\section{Drift--diffusion profile from a constant-concentration metal source}

\subsection{Premises and conventions}

A planar dielectric film occupies $x>0$, and a metal source touches it at $x=0$. The number density of mobile ions in the film is $C(x,t)$. Each ion carries the charge $+q$, where $q>0$ is the elementary charge. Fluxes and velocities are positive when they point into the film. The derivation rests on the following premises.

\begin{enumerate}
\item The electric field $E>0$ points along $+x$ and is uniform and constant. The charge of the ions does not alter it.
\item The ions have a constant diffusion coefficient $D>0$ and a constant drift velocity $v>0$. They are neither trapped nor created or consumed inside the film.
\item The source fixes the concentration just inside the film at $C_0$ for all $t>0$. The film is initially clean.
\item The film is thick in the sense that it is treated as a half-space. For $t>0$, $C$ and $\partial C/\partial x$ vanish as $x\to\infty$ fast enough for the integrals over $x$ used below to converge and to be differentiated in time. The integral $\int_0^\infty C^2\,dx$ tends to zero as $t\to0^+$.
\end{enumerate}

The complementary error function is defined by
\begin{equation}
\operatorname{erfc}(z)=\frac{2}{\sqrt{\pi}}\int_z^\infty e^{-y^2}\,dy ,\qquad \operatorname{erf}(z)=1-\operatorname{erfc}(z).
\label{eq:erfc}
\end{equation}

\subsection{The boundary-value problem}

The ion flux is the sum of drift and diffusion,
\begin{equation}
J=vC-D\,\frac{\partial C}{\partial x}.
\label{eq:flux}
\end{equation}
Conservation of ions requires $\partial C/\partial t=-\partial J/\partial x$. Since $v$ and $D$ are constant, the normalised concentration $c=C/C_0$ obeys
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2}-v\,\frac{\partial c}{\partial x},
\label{eq:pde}
\end{equation}
with the conditions
\begin{equation}
c(x,0)=0\ \ (x>0),\qquad c(0,t)=1\ \ (t>0),\qquad c\to0\ \ (x\to\infty).
\label{eq:bc}
\end{equation}

A Laplace transform in time is used to find a candidate solution. Direct substitution then proves that the candidate solves the problem, so the interchange of limits in the transform needs no separate proof.

\subsection{Solution in the Laplace domain}

For $s>0$ let $\hat c(x,s)=\int_0^\infty e^{-st}c(x,t)\,dt$. Integration by parts and the clean initial state turn the time derivative into $s\hat c$. Equation~\eqref{eq:pde} becomes
\begin{equation}
D\,\frac{d^2\hat c}{dx^2}-v\,\frac{d\hat c}{dx}-s\hat c=0,
\qquad \hat c(0,s)=\frac1s .
\label{eq:ode}
\end{equation}
The trial function $e^{\lambda x}$ gives $D\lambda^2-v\lambda-s=0$, with roots
\begin{equation}
\lambda_\pm=\frac{v\pm\sqrt{v^2+4Ds}}{2D}.
\label{eq:roots}
\end{equation}
Here $\lambda_+>0$ and $\lambda_-<0$. Decay at large $x$ excludes $\lambda_+$, and the boundary value fixes the amplitude:
\begin{equation}
\hat c(x,s)=\frac1s\,e^{\lambda_-x}.
\label{eq:chat}
\end{equation}
Division by $s$ corresponds to integration over time from zero. If $f(x,t)$ has the transform $e^{\lambda_-x}$, then
\begin{equation}
c(x,t)=\int_0^t f(x,t')\,dt'.
\label{eq:timeint}
\end{equation}

\subsection{Inversion of the exponential}

The required function is
\begin{equation}
f(x,t)=\frac{x}{2\sqrt{\pi D}\,t^{3/2}}
\exp\!\left[-\frac{(x-vt)^2}{4Dt}\right].
\label{eq:f}
\end{equation}
To prove this, expand the square and set $a=x/(2\sqrt D)$ and $b=\sqrt{s+v^2/(4D)}$. The transform of $f$ is then
\begin{equation}
\hat f=e^{vx/(2D)}\int_0^\infty\frac{a}{\sqrt\pi\,t^{3/2}}
\,e^{-a^2/t-b^2t}\,dt .
\label{eq:fhat}
\end{equation}
The substitution $y=a/\sqrt t$ gives, with $p=ab$,
\begin{equation}
\hat f=e^{vx/(2D)}\,\frac{2}{\sqrt\pi}\,K(p),\qquad
K(p)=\int_0^\infty e^{-y^2-p^2/y^2}\,dy .
\label{eq:K}
\end{equation}
Replacing $y$ by $p/y$ leaves the exponent unchanged and yields a second form of $K$, in which the integrand carries the extra factor $p/y^2$. Taking the mean of the two forms and completing the square gives
\begin{equation}
K(p)=\frac{e^{-2p}}{2}\int_0^\infty\left(1+\frac{p}{y^2}\right)
e^{-(y-p/y)^2}\,dy .
\label{eq:twoK}
\end{equation}
The variable $u=y-p/y$ increases from $-\infty$ to $\infty$, and $du=(1+p/y^2)\,dy$. The integral is therefore $\sqrt\pi$, and
\begin{equation}
K(p)=\frac{\sqrt\pi}{2}\,e^{-2p}.
\label{eq:Kresult}
\end{equation}
Because $2p=2ab=x\sqrt{v^2+4Ds}/(2D)$, equation~\eqref{eq:K} reduces to $\hat f=e^{\lambda_-x}$, as required.

\subsection{The time integral}

Define
\begin{equation}
A=\frac{x-vt}{2\sqrt{Dt}},\qquad B=\frac{x+vt}{2\sqrt{Dt}} .
\label{eq:AB}
\end{equation}
Their squares differ by $B^2-A^2=vx/D$, so
\begin{equation}
e^{vx/D}e^{-B^2}=e^{-A^2}.
\label{eq:identity}
\end{equation}
Their time derivatives are
\begin{equation}
\frac{\partial A}{\partial t}=-\frac{x+vt}{4\sqrt D\,t^{3/2}},\qquad
\frac{\partial B}{\partial t}=-\frac{x-vt}{4\sqrt D\,t^{3/2}} .
\label{eq:ABt}
\end{equation}
With \eqref{eq:identity}, it follows that
\begin{equation}
\begin{split}
\frac{\partial}{\partial t}\,\frac12\left[\operatorname{erfc}A+e^{vx/D}\operatorname{erfc}B\right]
&=-\frac{e^{-A^2}}{\sqrt\pi}\left(\frac{\partial A}{\partial t}+\frac{\partial B}{\partial t}\right)\\
&=\frac{x\,e^{-A^2}}{2\sqrt{\pi D}\,t^{3/2}}=f(x,t).
\end{split}
\label{eq:antiderivative}
\end{equation}
For fixed $x>0$, both $A$ and $B$ tend to $+\infty$ as $t\to0^+$, so the bracket vanishes at the lower limit. Equation~\eqref{eq:timeint} therefore gives
\begin{equation}
\boxed{\frac{C(x,t)}{C_0}=\frac12\left[
\operatorname{erfc}\!\left(\frac{x-vt}{2\sqrt{Dt}}\right)
+e^{vx/D}\operatorname{erfc}\!\left(\frac{x+vt}{2\sqrt{Dt}}\right)\right].}
\label{eq:result}
\end{equation}

\subsection{Verification}

\paragraph{Differential equation.} For the first term,
\begin{equation}
\left(D\frac{\partial^2}{\partial x^2}-v\frac{\partial}{\partial x}-\frac{\partial}{\partial t}\right)\operatorname{erfc}A
=\frac{2e^{-A^2}}{\sqrt\pi}\left[\frac{A}{2t}+\frac{v}{2\sqrt{Dt}}+\frac{\partial A}{\partial t}\right]=0,
\label{eq:check1}
\end{equation}
because the first two terms in the bracket add up to $(x+vt)/(4\sqrt D\,t^{3/2})$. For the second term, write $g=\operatorname{erfc}B$. Then
\begin{equation}
\left(D\frac{\partial^2}{\partial x^2}-v\frac{\partial}{\partial x}\right)e^{vx/D}g
=e^{vx/D}\left(D\frac{\partial^2g}{\partial x^2}+v\frac{\partial g}{\partial x}\right).
\label{eq:check2}
\end{equation}
Hence $g$ has to obey \eqref{eq:pde} with $v$ replaced by $-v$. It does so, since $B$ is $A$ with the same replacement.

\paragraph{Boundary and initial values.} At $x=0$ one has $A=-B$. Since $\operatorname{erf}$ is odd, $\operatorname{erf}A+\operatorname{erf}B=0$ there, and hence $c=1$. The initial value was established above. For the behaviour at large $x$, shift the integration variable in \eqref{eq:erfc}. For $B>0$,
\begin{equation}
\operatorname{erfc}B=\frac{2e^{-B^2}}{\sqrt\pi}\int_0^\infty e^{-2By-y^2}\,dy
\le e^{-B^2}\min\!\left(1,\frac{1}{\sqrt\pi\,B}\right).
\label{eq:bound}
\end{equation}
The two bounds follow by dropping $2By$ or $y^2$ from the exponent. With \eqref{eq:identity}, the second term of \eqref{eq:result} is at most $e^{-A^2}/2$, so $c\to0$ as $x\to\infty$.

\paragraph{Uniqueness.} Let $\delta$ be the difference of two solutions that satisfy the premises. It obeys \eqref{eq:pde} and vanishes at $x=0$ and at infinity. Multiplication by $\delta$ and integration by parts give
\begin{equation}
\frac12\frac{d}{dt}\int_0^\infty\delta^2\,dx=-D\int_0^\infty\left(\frac{\partial\delta}{\partial x}\right)^2dx\le0 .
\label{eq:energy}
\end{equation}
The integral of $\delta^2$ is non-negative, cannot grow, and tends to zero as $t\to0^+$. It is therefore zero at every later time, and the two solutions coincide.

The profile \eqref{eq:result} belongs to this class. Since $f>0$, $c$ rises with time, and its limit for $t\to\infty$ is 1. Thus $0<c<1$ for $x>0$, and $\int c^2\,dx\le\int c\,dx$. The bound $c\le(\operatorname{erfc}A+e^{-A^2})/2$ and the substitution $dx=2\sqrt{Dt}\,dA$ show that the last integral vanishes as $t\to0^+$. The same Gaussian bounds control the derivatives at large $x$.

\subsection{Consequences}

\paragraph{Concentration at the drift depth.} At $x=vt$, with $P=v^2t/D$,
\begin{equation}
\frac{C(vt,t)}{C_0}=\frac12\left[1+e^{P}\operatorname{erfc}\sqrt P\right],
\qquad 0<e^{P}\operatorname{erfc}\sqrt P\le\frac{1}{\sqrt{\pi P}} .
\label{eq:front}
\end{equation}
The concentration at the drift depth exceeds $C_0/2$ and approaches it as $P\to\infty$. In the opposite limit $v\to0$ at fixed $x$ and $t$, equation~\eqref{eq:result} becomes the diffusion profile $\operatorname{erfc}[x/(2\sqrt{Dt})]$.

\paragraph{Ion dose.} The number of ions per unit area is $N(t)=\int_0^\infty C\,dx$. By conservation, $dN/dt=J(0,t)$. Differentiating \eqref{eq:result} with the help of \eqref{eq:identity} gives
\begin{equation}
\frac{\partial c}{\partial x}=-\frac{e^{-A^2}}{\sqrt{\pi Dt}}+\frac{v}{2D}\,e^{vx/D}\operatorname{erfc}B .
\label{eq:gradient}
\end{equation}
With $w=(v/2)\sqrt{t/D}$, the entering flux is
\begin{equation}
\frac{J(0,t)}{C_0}=\frac v2\,(1+\operatorname{erf}w)+\sqrt{\frac{D}{\pi t}}\,e^{-w^2}.
\label{eq:J0}
\end{equation}
Its time integral is
\begin{equation}
\frac{N(t)}{C_0}=\frac{vt}{2}(1+\operatorname{erf}w)+\frac Dv\operatorname{erf}w+\sqrt{\frac{Dt}{\pi}}\,e^{-w^2}.
\label{eq:dose}
\end{equation}
To confirm this, use $dw/dt=v/(4\sqrt{Dt})$. The derivative of $\operatorname{erf}w$ in the first term contributes $v^2\sqrt t\,e^{-w^2}/(4\sqrt{\pi D})$, which cancels the contribution from the derivative of $e^{-w^2}$ in the last term. The second term and the factor $\sqrt t$ in the last term each contribute $\tfrac12\sqrt{D/(\pi t)}\,e^{-w^2}$. The sum is \eqref{eq:J0}, and \eqref{eq:dose} vanishes at $t=0$.

\subsection{Numerical illustration: Cu$^+$ entering a model dense SiCOH film}

The field is 10⁶ V/cm, the temperature is 400 K, the stress time is 10000 s and the film thickness is $L=$ 60 nm. The model film has an assumed ion diffusion coefficient of 0.001 nm$^2$/s, an assumed interfacial concentration $C_0$ of 10¹⁶ cm$^{-3}$ and an assumed relative permittivity $\varepsilon_r=$ 3. The field acting on an ion is assumed equal to the macroscopic field, and the Einstein relation is assumed to hold at this field. The results belong to this model.

With the Boltzmann constant $k_{\mathrm B}$ and the temperature $T$, the drift velocity is
\begin{equation}
v=\frac{qDE}{k_{\mathrm B}T},
\label{eq:einstein}
\end{equation}
which equals 0.00290 nm/s. The drift depth $vt$ is 29.0 nm, and the diffusion width $2\sqrt{Dt}$ is 6.32 nm.

At a depth of 30 nm, slightly beyond the drift depth, the first term of \eqref{eq:result}, including its factor $1/2$, is 0.413. The second term, likewise including its factor, is 0.0293. Their sum is
\begin{center}
$C/C_0=$ 0.442.
\end{center}

The full profile \eqref{eq:result} is compared with the profile for diffusion alone, $\operatorname{erfc}[x/(2\sqrt{Dt})]$, both after 10000 s with $D=$ 0.001 nm$^2$/s; the full profile is for a field of 10⁶ V/cm at 400 K. With drift, the concentration stays close to $C_0$ over most of the drift depth and falls off around $x=vt$, whereas diffusion alone gives a profile that drops steeply from the source and is negligible at that depth.

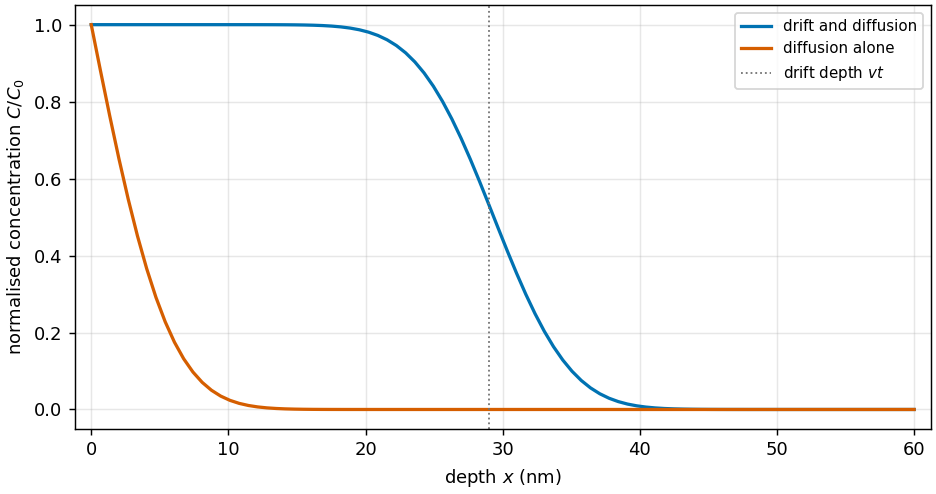

Two premises can be tested within the model. By Gauss's law with no other charge in the film, the field varies across it by at most $qN/(\varepsilon_0\varepsilon_r)$, where $\varepsilon_0$ is the vacuum permittivity. Equation~\eqref{eq:dose} gives $N=$ 2.94 × 10¹⁰ cm$^{-2}$, so this variation is at most 1.8\,\% of the applied field.

For the thickness, let the far face of the film absorb ions, so that $C(L,t)=0$ there. The half-space profile minus the finite-film profile obeys \eqref{eq:pde}, starts from zero, vanishes at $x=0$ and equals the half-space concentration at $x=L$. That boundary value rises with time. By the maximum principle, the difference in $C/C_0$ lies between zero and the final half-space value at $x=L$, which is 2.9 × 10⁻¹². The finite thickness therefore leaves the printed value of $C/C_0$ at the chosen depth unchanged to within this bound.